Dear colleague,

Your recipe asks for 500 °C, and at that temperature the wafer probe receives more reflected lamp light than thermal emission. The lamp ripple separates the two. Here is an inverse problem that runs from raw signals to wafer temperature, with its error budget.

**The readings**

These values are made up for the exercise and rounded as data are. Both probes work in a narrow band at 950 nm. $S_w$ and $S_l$ are cycle means of the wafer and lamp signals. $\Delta S_w$ and $\Delta S_l$ are the amplitudes of their ripple components in phase with the lamp ripple. The symbol $u$ denotes a standard uncertainty.

| Quantity | Value (mV) | $u$ (mV) |
|---|---:|---:|
| $S_w$ | 5.66 | 0.01 |
| $S_l$ | 12.00 | 0.02 |
| $\Delta S_w$ | 0.424 | 0.002 |
| $\Delta S_l$ | 1.204 | 0.004 |
| $S_0$, blackbody at $T_0$ = 873.15 K | 18.9 | 0.1 |

Find the reflectance $\rho$, the emissivity $\varepsilon$ and the temperature $T$ of the wafer.

**The model**

I take the wafer to be flat, specular, opaque and in local thermal equilibrium. The lamp light is unpolarised, and the probes are linear, zeroed and insensitive to polarisation. The lamp probe sees lamp light alone. Its scale is calibrated so that a perfect mirror in the wafer's place would give equal signals in both probes. No wafer emission returns from the chamber. Finally, the ripple is too fast to modulate the wafer temperature, so the thermal signal $E$ is constant over a cycle. Then

$$s_l(t)=S_l+\Delta S_l\cos\omega t,\qquad s_w(t)=E+\rho\,s_l(t).$$

Matching the constant and the cosine terms gives $S_w=E+\rho S_l$ and $\Delta S_w=\rho\,\Delta S_l$, hence

$$\rho=\frac{\Delta S_w}{\Delta S_l},\qquad E=S_w-\rho S_l.$$

For an opaque specular wafer, Kirchhoff's law gives $\varepsilon=1-\rho$ along the line of sight. The signal of a blackbody at the wafer's temperature is therefore

$$B=\frac{E}{\varepsilon}=\frac{S_w-\rho S_l}{1-\rho}.$$

Planck's law makes $B$ proportional to $1/(e^{\theta/T}-1)$, with $\theta=hc/(\lambda k_B)$. Dividing by the calibration reading removes the constant of proportionality:

$$T=\frac{\theta}{\ln\!\left[1+\left(e^{\theta/T_0}-1\right)S_0/B\right]}.$$

**The inference**

The ripple ratio gives $\rho$ = 0.3522 and $\varepsilon$ = 0.6478. Reflected lamp light contributes 4.226 mV to the mean wafer signal, which leaves $E$ = 1.434 mV. It follows that $B$ = 2.214 mV and $T$ = 777.1 K, or 503.9 °C.

Had you divided the whole of $S_w$ by the same $\varepsilon$, you would have read 836.0 K, too high by 58.9 K.

**How the errors carry through**

I treat the five errors as independent and small enough for first order, and take $\lambda$ and $T_0$ as exact. The reflectance enters $B$ twice. Raising $\rho$ lowers $E$, which lowers $B$; it also lowers $\varepsilon$, which raises $B$. The sum is

$$\frac{\partial B}{\partial\rho}=-\frac{S_l}{\varepsilon}+\frac{E}{\varepsilon^2}=-\frac{S_l-B}{\varepsilon}.$$

The ripple ratio itself has

$$u_\rho^2=\frac{u^2(\Delta S_w)+\rho^2u^2(\Delta S_l)}{(\Delta S_l)^2}.$$

Adding the direct effects of the means, $\partial B/\partial S_w=1/\varepsilon$ and $\partial B/\partial S_l=-\rho/\varepsilon$, we get

$$u_B^2=\frac{1}{\varepsilon^2}\left\{u^2(S_w)+\rho^2u^2(S_l)+G^2\left[u^2(\Delta S_w)+\rho^2u^2(\Delta S_l)\right]\right\},\quad G=\frac{S_l-B}{\Delta S_l}.$$

The factor $G$ is the lever arm of the correction: an error in a ripple amplitude counts $|G|$ times as much as an equal error in the corresponding mean. Here $G$ = 8.13, and the ripple amplitudes supply 73 percent of $u_B^2$.

Differentiating the logarithm of Planck's law, with the calibration error included, gives

$$u_T=\frac{T^2}{\theta}\left(1-e^{-\theta/T}\right)\sqrt{\left(\frac{u_B}{B}\right)^2+\left(\frac{u(S_0)}{S_0}\right)^2}.$$

The numbers are $u_\rho$ = 0.0020, $u_B$ = 0.036 mV and $u_T$ = 0.68 K. The inferred temperature lies 3.9 K above the setpoint, more than three times $u_T$. Within this model, then, the readings show a wafer hotter than the recipe asks.

To sharpen the result, enlarge the ripple. Doubling both amplitudes, with the means and all absolute uncertainties unchanged, leaves $\rho$ and $B$ as they are and halves $G$. The uncertainty of the temperature then falls to 0.49 K.

The temperature uncertainty $u_T$ is plotted against the factor $k$ by which both ripple amplitudes are multiplied, with the means fixed at $S_w$ = 5.66 mV and $S_l$ = 12.00 mV and with $S_0$ and all absolute uncertainties unchanged. It drops quickly at first, then levels off towards 0.40 K, the limit set by the errors of the means and of the calibration reading.

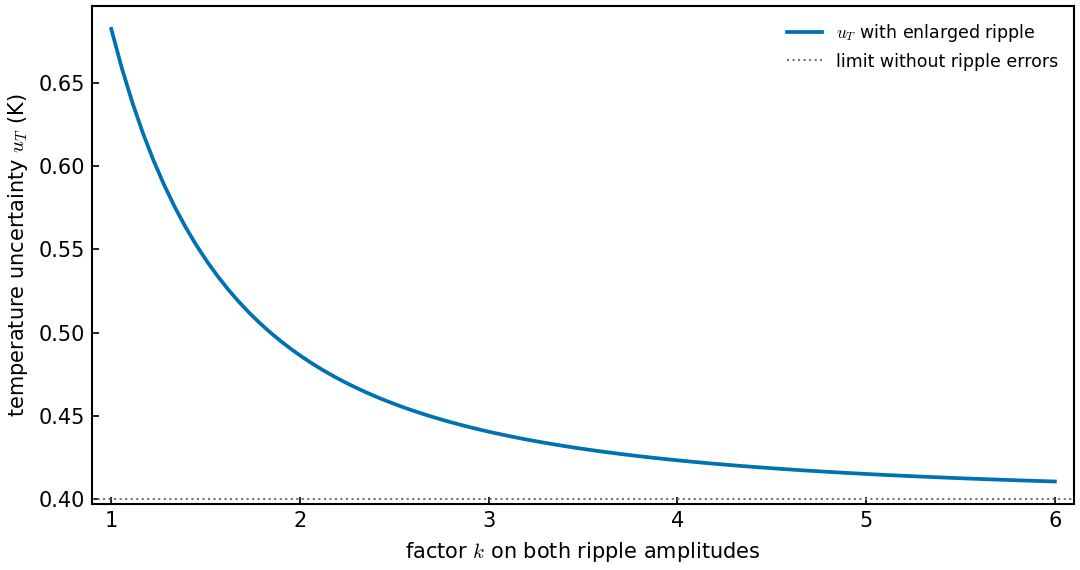

